# Two nonlinear sheaths, one linear capacitor: the homogeneous model of a capacitively coupled discharge

In a radio-frequency sheath with uniform ion density and no electrons, the voltage grows as the square of the thickness, so a sinusoidal current produces a dc term, a term at the drive frequency $\omega$ and a term at $2\omega$. In a symmetric discharge with uniform ion density, the two sheaths together present a purely sinusoidal voltage to the generator. The derivation below gives its amplitude, the equivalent capacitance and the mean voltage of each sheath.

## Premises and conventions

Two plane parallel electrodes of equal area $A$ stand at $x=0$ (electrode a) and $x=l$ (electrode b). All quantities depend on $x$ and time $t$ alone. The model rests on these premises:

1. Singly charged positive ions fill the gap with density $n$, uniform in space and constant in time.
2. The electron density equals $n$ in the bulk, $s_a<x<l-s_b$, and is zero in the two sheaths, whose thicknesses are $s_a(t)$ and $s_b(t)$.
3. The electric field in the bulk is set to zero, so the bulk carries no voltage.
4. The total current density, counted positive from a to b, is $J\cos\omega t$ with $J>0$.
5. Ions flow to both electrodes, but their current, and the electron current that balances it at the electrodes, are neglected in the instantaneous current. The sheath current is then displacement current.
6. The electrodes absorb charged particles and emit none.
7. The discharge is periodic, and the gap is wide enough that a bulk region remains at every instant.

The symbol $e$ is the elementary charge, $\varepsilon_0$ the vacuum permittivity, and $E$ the $x$ component of the field. The sheath voltages $V_a$ and $V_b$ are the potential of the bulk minus that of the adjacent electrode.

## Step 1: the field in each sheath

Inside a sheath the charge density is $en$, and Gauss's law reads

$$\frac{\partial E}{\partial x}=\frac{en}{\varepsilon_0}.$$

The field vanishes at the bulk edge of each sheath. Integrating from that edge gives

$$E=\frac{en}{\varepsilon_0}(x-s_a)\quad (0<x<s_a),$$

$$E=\frac{en}{\varepsilon_0}(x-l+s_b)\quad (l-s_b<x<l).$$

The first expression is negative and the second positive, so both fields point from the bulk toward the electrode.

## Step 2: the motion of the sheath edges

In one dimension, charge conservation together with Gauss's law makes the sum of conduction and displacement current independent of $x$. The same $J\cos\omega t$ therefore crosses both sheaths, where it equals $\varepsilon_0\,\partial E/\partial t$:

$$-en\frac{ds_a}{dt}=J\cos\omega t,\qquad en\frac{ds_b}{dt}=J\cos\omega t.$$

Integration over time gives

$$s_a=\bar s_a-s_0\sin\omega t,\qquad s_b=\bar s_b+s_0\sin\omega t,\qquad s_0=\frac{J}{en\omega}.$$

The integration constants $\bar s_a$ and $\bar s_b$ are the mean thicknesses. The current fixes the oscillation amplitude $s_0$, but a further condition is needed for the means.

## Step 3: the mean thickness

The total current has zero mean. The displacement current at an electrode also has zero mean, because it is the time derivative of a periodic field. The conduction current at each electrode must then average to zero over a period.

Ions bring positive charge to each electrode, so electrons must bring an equal amount of negative charge. Electrons are absent from the sheath, and so they can reach the electrode when the sheath thickness is zero. A thickness cannot be negative. Its minimum over the period is therefore zero, which requires $\bar s_a=\bar s_b=s_0$:

$$s_a=s_0(1-\sin\omega t),\qquad s_b=s_0(1+\sin\omega t).$$

Each thickness swings between $0$ and $2s_0$. Their sum is constant:

$$s_a+s_b=2s_0.$$

The bulk thus keeps the thickness $l-2s_0$ while it moves back and forth, and premise 7 requires $l>2s_0$.

## Step 4: the voltage of each sheath

With $E=-\partial\Phi/\partial x$ for the potential $\Phi$, the two sheath voltages are

$$V_a=-\int_0^{s_a}E\,dx=\frac{en}{2\varepsilon_0}s_a^2,\qquad
V_b=\int_{l-s_b}^{l}E\,dx=\frac{en}{2\varepsilon_0}s_b^2.$$

Inserting the thicknesses and using $\sin^2\omega t=\tfrac12(1-\cos2\omega t)$ gives

$$V_a=\frac{en s_0^2}{2\varepsilon_0}\left(\frac32-2\sin\omega t-\frac12\cos2\omega t\right),$$

$$V_b=\frac{en s_0^2}{2\varepsilon_0}\left(\frac32+2\sin\omega t-\frac12\cos2\omega t\right).$$

Each sheath is nonlinear: a current at $\omega$ produces a voltage component at $2\omega$. The fundamental terms have opposite signs, because one sheath expands while the other contracts. The dc and $2\omega$ terms have equal signs, because they come from the square of the oscillation and from the square of the mean.

## Step 5: the voltage across both sheaths

The potential of electrode a relative to electrode b is

$$V_{ab}=\Phi(0)-\Phi(l)=V_b-V_a.$$

The subtraction removes the dc and $2\omega$ terms and adds the fundamentals:

$$V_{ab}=V_{rf}\sin\omega t,\qquad V_{rf}=\frac{2en s_0^2}{\varepsilon_0}.$$

The same result follows from factoring the difference of squares:

$$V_b-V_a=\frac{en}{2\varepsilon_0}(s_b+s_a)(s_b-s_a)
=\frac{en}{2\varepsilon_0}(2s_0)(2s_0\sin\omega t).$$

The first factor is constant and the second is sinusoidal, so no harmonic remains.

In units of $V_{rf}$, the coefficients are:

| Voltage | dc | $\sin\omega t$ | $\cos2\omega t$ |
|---|---:|---:|---:|
| $V_a$ | 3/8 | −1/2 | −1/8 |
| $V_b$ | 3/8 | 1/2 | −1/8 |
| $V_{ab}=V_b-V_a$ | 0 | 1 | 0 |

The dc column contains the mean sheath voltage:

$$\langle V_a\rangle=\langle V_b\rangle=\frac38V_{rf}.$$

Four instants of the cycle show how the voltage is shared:

| $\omega t$ | $s_a/s_0$ | $s_b/s_0$ | $V_a/V_{rf}$ | $V_b/V_{rf}$ | $V_{ab}/V_{rf}$ |
|---|---:|---:|---:|---:|---:|
| $0$ | 1 | 1 | 1/4 | 1/4 | 0 |
| $\pi/2$ | 0 | 2 | 0 | 1 | 1 |
| $\pi$ | 1 | 1 | 1/4 | 1/4 | 0 |
| $3\pi/2$ | 2 | 0 | 1 | 0 | −1 |

When one sheath has collapsed, the other carries the full amplitude $V_{rf}$. The bulk potential is never below that of either electrode, since both sheath voltages are proportional to squares.

Each sheath voltage has a broad minimum and a narrower maximum, whereas the difference $V_{ab}$ is a pure sine. All three are plotted over one period in units of $V_{rf}$, for the same uniform ion density in both sheaths.

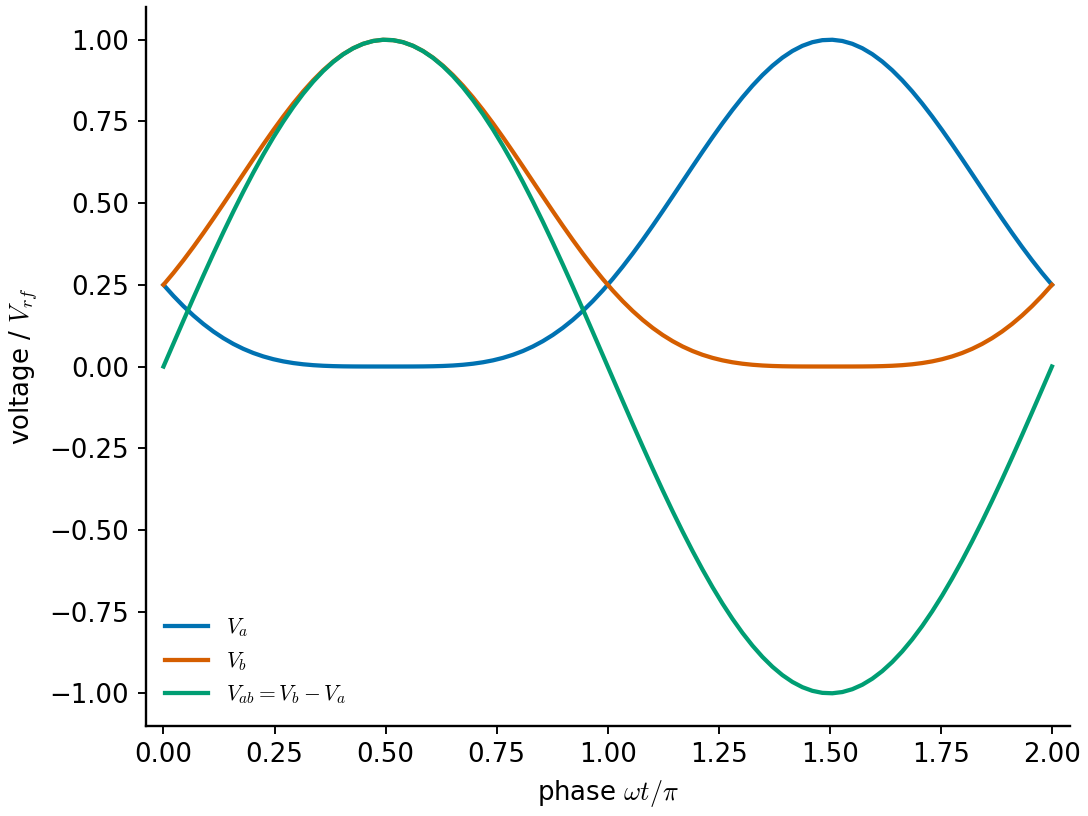

## Step 6: the equivalent capacitance

Differentiating the sheath voltages and inserting the edge velocities from Step 2 gives

$$\frac{dV_a}{dt}=\frac{en}{\varepsilon_0}s_a\frac{ds_a}{dt}=-\frac{s_a}{\varepsilon_0}J\cos\omega t,\qquad
\frac{dV_b}{dt}=\frac{s_b}{\varepsilon_0}J\cos\omega t.$$

Each sheath therefore acts as a capacitor with the time-dependent differential capacitance $\varepsilon_0A/s$. Subtracting the two rates yields

$$\frac{dV_{ab}}{dt}=\frac{s_a+s_b}{\varepsilon_0}J\cos\omega t=\frac{2s_0}{\varepsilon_0}J\cos\omega t.$$

The current is $I=AJ\cos\omega t$. Comparison with $I=C\,dV_{ab}/dt$ gives

$$C=\frac{\varepsilon_0A}{2s_0}.$$

This is the capacitance of a vacuum gap of thickness $2s_0$. The reciprocal capacitances of the sheaths vary in time, but their sum does not.

## In what sense the response is linear

Suppose first that both mean thicknesses are held at a common value $\bar s\ge s_0$. The difference of squares then gives

$$V_{ab}=\frac{2en\bar s s_0}{\varepsilon_0}\sin\omega t=\frac{2\bar s J}{\varepsilon_0\omega}\sin\omega t.$$

At fixed $\bar s$, the voltage amplitude is proportional to $J$, as for a linear capacitor.

The collapse condition of Step 3 instead ties $\bar s$ to the current through $\bar s=s_0=J/(en\omega)$. Then

$$V_{rf}=\frac{2J^2}{\varepsilon_0en\omega^2},\qquad C=\frac{\varepsilon_0en\omega A}{2J}.$$

The voltage remains sinusoidal in time, but its amplitude is quadratic in $J$ at fixed $n$ and $\omega$. Doubling the current amplitude under these conditions doubles $s_0$, halves $C$ and quadruples $V_{rf}$. The word "linear" thus refers to the waveform within a given operating state, and the capacitance belongs to that state.

## What the cancellation requires

To see the role of symmetry, let the ion density be $n_a$ throughout the region swept by sheath a and $n_b$ throughout that swept by sheath b, with the other premises unchanged. The oscillation amplitudes become

$$s_{0a}=\frac{J}{en_a\omega},\qquad s_{0b}=\frac{J}{en_b\omega},$$

and the total sheath thickness is

$$s_a+s_b=s_{0a}+s_{0b}+(s_{0b}-s_{0a})\sin\omega t.$$

This sum now varies in time. The rate equation $dV_{ab}/dt=(s_a+s_b)J\cos\omega t/\varepsilon_0$ still holds, because the density cancels from each sheath's rate. Its last term contains $\sin\omega t\cos\omega t=\tfrac12\sin2\omega t$. Integration gives the second-harmonic voltage

$$V_{ab}^{(2\omega)}=-\frac{J}{4\varepsilon_0\omega}(s_{0b}-s_{0a})\cos2\omega t.$$

It vanishes when $n_a=n_b$ and is nonzero otherwise. Within this extended model, a $2\omega$ voltage between the electrodes therefore signals unequal sheath densities.

## Numerical illustration

Consider a model nitrogen discharge at 10 Pa, driven at 13.56 MHz with $n=$ 10¹⁶ m$^{-3}$ and $J=$ 30 A/m$^2$. The electrodes are discs with an assumed diameter of 300 mm, separated by an assumed gap of 30 mm. The pressure enters none of the formulas, because $n$ is prescribed and the bulk voltage is set to zero.

The angular frequency is $\omega=2\pi f=$ 8.52 × 10⁷ s$^{-1}$, where $f$ is the drive frequency. The formulas then give:

| Quantity | Formula | Value |
|---|---|---:|
| Mean sheath thickness | $s_0=J/(en\omega)$ | 0.220 mm |
| Maximum sheath thickness | $2s_0$ | 0.440 mm |
| Voltage amplitude across both sheaths | $V_{rf}=2ens_0^2/\varepsilon_0$ | 17.5 V |
| Mean voltage of each sheath | $3V_{rf}/8$ | 6.55 V |
| Fundamental amplitude in each sheath | $V_{rf}/2$ | 8.74 V |
| Second-harmonic amplitude in each sheath | $V_{rf}/8$ | 2.18 V |
| Current amplitude | $JA$ | 2.12 A |
| Total capacitance | $C=\varepsilon_0A/(2s_0)$ | 1.42 nF |
| Magnitude of the reactance | $1/(\omega C)$ | 8.24 Ω |

The combined sheath thickness is smaller than the gap, as premise 7 requires. The product of current amplitude and reactance returns the voltage amplitude of 17.5 V. Each sheath of the model carries a second harmonic of 2.18 V, while the voltage between the electrodes contains none.